## Raman relaxation of a donor spin in silicon at 3 T and 5 K

### Problem

The electron of an arsenic donor in silicon is modelled by a ground Kramers doublet and one excited Kramers doublet, a gap $\Delta$ higher. Both have spin 1/2 and the same $g$ factor; hyperfine coupling is left out. With real orbital states $|g\rangle$ and $|e\rangle$, the strain at the donor site couples them through

$$V=D\,\varepsilon_1\tau_x+D_s\,\varepsilon_2\tau_y\sigma_x ,\qquad \varepsilon_1=\tfrac12(\varepsilon_{xx}-\varepsilon_{yy}),\quad \varepsilon_2=\varepsilon_{xy}.$$

Here $\tau_x=|e\rangle\langle g|+|g\rangle\langle e|$ and $\tau_y=i|e\rangle\langle g|-i|g\rangle\langle e|$. The field $B$ lies along $z$, and $\uparrow$ is the upper Zeeman level. The crystal is replaced by an isotropic Debye medium.

| Quantity | Value | Origin |
|---|---|---|
| Field $B$ | 3 T | given |
| Temperature $T$ | 5 K | given |
| $C_{11},\ C_{12},\ C_{44}$ | 165.64, 63.94, 79.51 GPa | compiled values, Oses 2018 |
| Debye temperature $\Theta$ | 645 K | compiled value, Råsander 2015 |
| Density $\rho$ | 2300 kg/m³ | assumed |
| Gap $\Delta$ | 20 meV | assumed |
| Spin-conserving coupling $D$ | 5 eV | assumed |
| Spin-flip coupling $D_s$ | 10 meV | assumed |
| $g$ factor | 2 | assumed |

Consider Raman scattering, in which one phonon is absorbed and one emitted.

1. Show that time reversal removes the $T^7$ rate at zero field.
2. Derive $1/T_1=aT^9+bB^2T^7$ for phonon energies well below $\Delta$, $T\ll\Theta$, and to second order in $B$.
3. Evaluate the Raman contribution to $T_1$ and the share of the field term.

### Solution

**Spin-flip amplitude.** Let the absorbed phonon have frequency $\omega$ and the emitted one $\omega'$. For $\uparrow\to\downarrow$, energy conservation gives $\omega'=\omega+\omega_Z$, with $\hbar\omega_Z=g\mu_BB$.

Suppose that $\varepsilon_1$ absorbs and $\varepsilon_2$ emits. If absorption comes first, the intermediate state is $|e\uparrow\rangle$, at an energy $\Delta-\hbar\omega$ above the initial one. If emission comes first, it is $|e\downarrow\rangle$, at $\Delta-\hbar\omega_Z+\hbar\omega'=\Delta+\hbar\omega$. The spin-flip coupling enters as $-iD_s$ in the first order and as $+iD_s$ in the second. Second-order perturbation theory therefore gives, per unit strain amplitudes,

$$M_{12}=iDD_s\left[\frac{1}{\Delta-\hbar\omega}-\frac{1}{\Delta+\hbar\omega}\right]=\frac{2iDD_s\,\hbar\omega}{\Delta^2-(\hbar\omega)^2}.$$

If $\varepsilon_2$ absorbs and $\varepsilon_1$ emits, the same steps give

$$M_{21}=-\frac{2iDD_s\,\hbar\omega'}{\Delta^2-(\hbar\omega')^2}.$$

The magnitudes have the same form for $\downarrow\to\uparrow$, where $\omega'=\omega-\omega_Z$. Two factors $\varepsilon_1$, or two factors $\varepsilon_2$, return the original spin.

**Role of time reversal.** Strain is even under time reversal. For real orbitals $\tau_x$ is even, while $\tau_y$ and $\sigma_x$ are odd, so $\tau_y\sigma_x$ is allowed and $\tau_x\sigma_x$ is not. The forbidden operator would give both orders the same sign and an amplitude of magnitude $2DD_s/\Delta$. The allowed one makes the terms $1/\Delta$ cancel and leaves a factor $\hbar\omega/\Delta$.

**Phonon spectrum.** The Voigt averages of the elastic constants are

$$\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad M=\frac{3C_{11}+2C_{12}+4C_{44}}{5}.$$

They give the sound speeds $v_t=\sqrt{\mu/\rho}=$ 5440 m/s and $v_l=\sqrt{M/\rho}=$ 9050 m/s.

A mode in volume $\mathcal V$ has displacement amplitude $\sqrt{\hbar/(2\rho\mathcal V\omega)}$ and wave number $\omega/v$. Each branch has mode density $\mathcal V\omega^2/(2\pi^2v^3)$. The squared angular factor of $\varepsilon_{xy}$ averages to $1/15$ for the longitudinal branch and to $1/10$ for the two transverse branches together. Each strain component thus has the spectral density $K\omega^3$, with

$$K=\frac{\hbar}{4\pi^2\rho}\left(\frac{1}{15v_l^5}+\frac{1}{10v_t^5}\right)=\text{ }$$

2.57 × 10⁻⁵⁹ s⁴. A rotation by $\pi/4$ about $z$ turns $\varepsilon_1$ into $\varepsilon_2$ up to sign, so their densities agree. The reflection $x\to-x$ reverses $\varepsilon_2$ alone, so their cross-correlation vanishes and the two squared amplitudes add.

**Golden rule.** For $\hbar\omega,\hbar\omega'\ll\Delta$,

$$W=\frac{2\pi}{\hbar^2}K^2\int d\omega\,\omega^3\omega'^3\,n(\omega)[n(\omega')+1]\,\frac{4D^2D_s^2\hbar^2}{\Delta^4}(\omega^2+\omega'^2),$$

where $n$ is the Bose occupation. The relaxation rate is $1/T_1=W_{\uparrow\downarrow}+W_{\downarrow\uparrow}$. Define

$$x=\frac{\hbar(\omega+\omega')}{2k_BT},\qquad z=\frac{g\mu_BB}{k_BT}.$$

For $T\ll\Theta$ the upper limit may be moved to infinity, and

$$\frac1{T_1}=A\,T^9F(z),\qquad A=\frac{8\pi D^2D_s^2K^2}{\Delta^4}\left(\frac{k_B}{\hbar}\right)^9,$$

$$F(z)=\int_{z/2}^{\infty}\!dx\,\left(x^2-\frac{z^2}{4}\right)^3\left(2x^2+\frac{z^2}{2}\right)\frac{\cosh(z/2)}{\cosh x-\cosh(z/2)} .$$

**Expansion in the field.** The polynomial is $2x^8-z^2x^6$ to order $z^2$, and the thermal factor is

$$f+\frac{z^2}{8}\frac{\cosh x}{(\cosh x-1)^2},\qquad f=\frac{1}{\cosh x-1}.$$

The lower limit contributes from order $z^7$. Since $\cosh x/(\cosh x-1)^2=(2f+f'')/3$, two integrations by parts reduce everything to

$$\int_0^\infty x^m f\,dx=2\,m!\,\zeta(m),\qquad m=6,8.$$

The result is

$$F(z)=4\cdot8!\,\zeta(8)+z^2\left[\frac{8!\,\zeta(8)}{3}+\frac{22}{3}\,6!\,\zeta(6)\right]+O(z^4).$$

Because $z^2T^9\propto B^2T^7$, the required law follows:

$$\frac1{T_1}=aT^9+bB^2T^7,\qquad a=4\cdot8!\,\zeta(8)\,A,$$

$$b=A\left(\frac{g\mu_B}{k_B}\right)^2\left[\frac{8!\,\zeta(8)}{3}+\frac{22}{3}\,6!\,\zeta(6)\right].$$

Both thermal integrals enter $b$: the Zeeman shift changes the phonon occupations as well as the powers of frequency.

**Numbers.** The thermal energy is $k_BT=$ 0.431 meV and the Zeeman energy is 0.347 meV, so $z=$ 0.806. The coefficients are

- $a=$ 4.73 × 10⁻⁷ s⁻¹ K⁻⁹
- $b=$ 9.95 × 10⁻⁸ s⁻¹ T⁻² K⁻⁷

At the stated field and temperature they give

| Term | Rate (s⁻¹) |
|---|---|
| $aT^9$ | 0.925 |
| $bB^2T^7$ | 0.0700 |
| Sum | 0.995 |

Hence $T_1=$ 1.01 s, and the field term supplies 7.04 % of the rate.

The rate from the full $F(z)$ and the two-term form run together at 3 T, but at the highest fields shown the full rate lies visibly above. Both are plotted against $B$ at $T=$ 5 K, with the gap and couplings of the table and in leading order in phonon energy over gap. The horizontal line $aT^9$ marks the part that does not depend on the field.

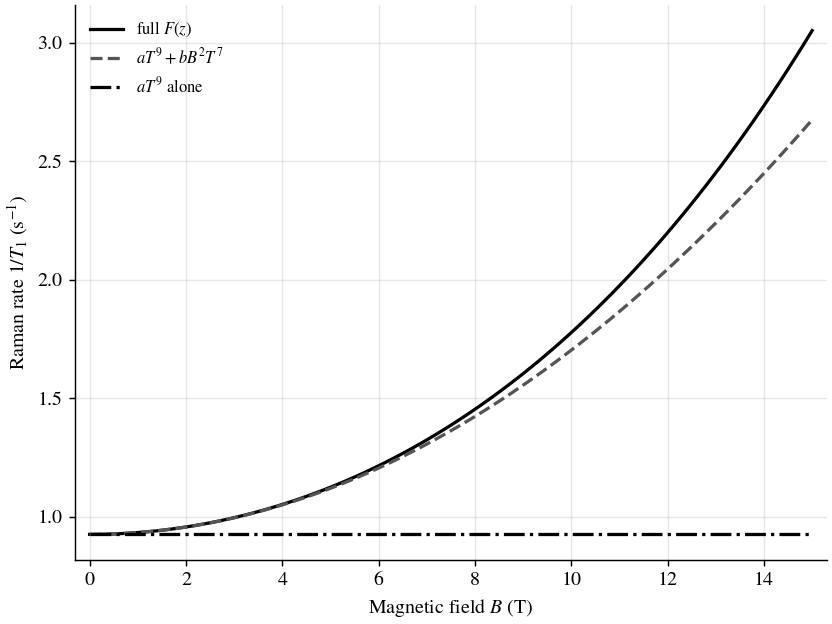

**Checks on the expansions.** Although $z$ is not small, numerical integration of the full $F(z)$ differs from the two-term form by 0.060 %. The first correction for a finite gap comes from $(\Delta^2-\epsilon^2)^{-2}=\Delta^{-4}(1+2\epsilon^2/\Delta^2+\dots)$, with $\epsilon$ the phonon energy. At zero field it raises the rate by the fraction

$$2\left(\frac{k_BT}{\Delta}\right)^2\frac{10!\,\zeta(10)}{8!\,\zeta(8)},$$

which is 8.33 % here and adds a term proportional to $T^{11}$.

**Effect of time reversal.** With the forbidden operator $\tau_x\sigma_x$ of equal strength, the leading zero-field rate would vary as $T^7$ and exceed $aT^9$ by the factor

$$\left(\frac{\Delta}{k_BT}\right)^2\frac{6!\,\zeta(6)}{8!\,\zeta(8)},$$

equal to 39.0 at this temperature.

**Answer.** In leading order in phonon energy over gap, the model donor has a Raman relaxation time of 1.01 s at 3 T and 5 K. This value rests on the assumed density, gap, couplings and $g$ factor.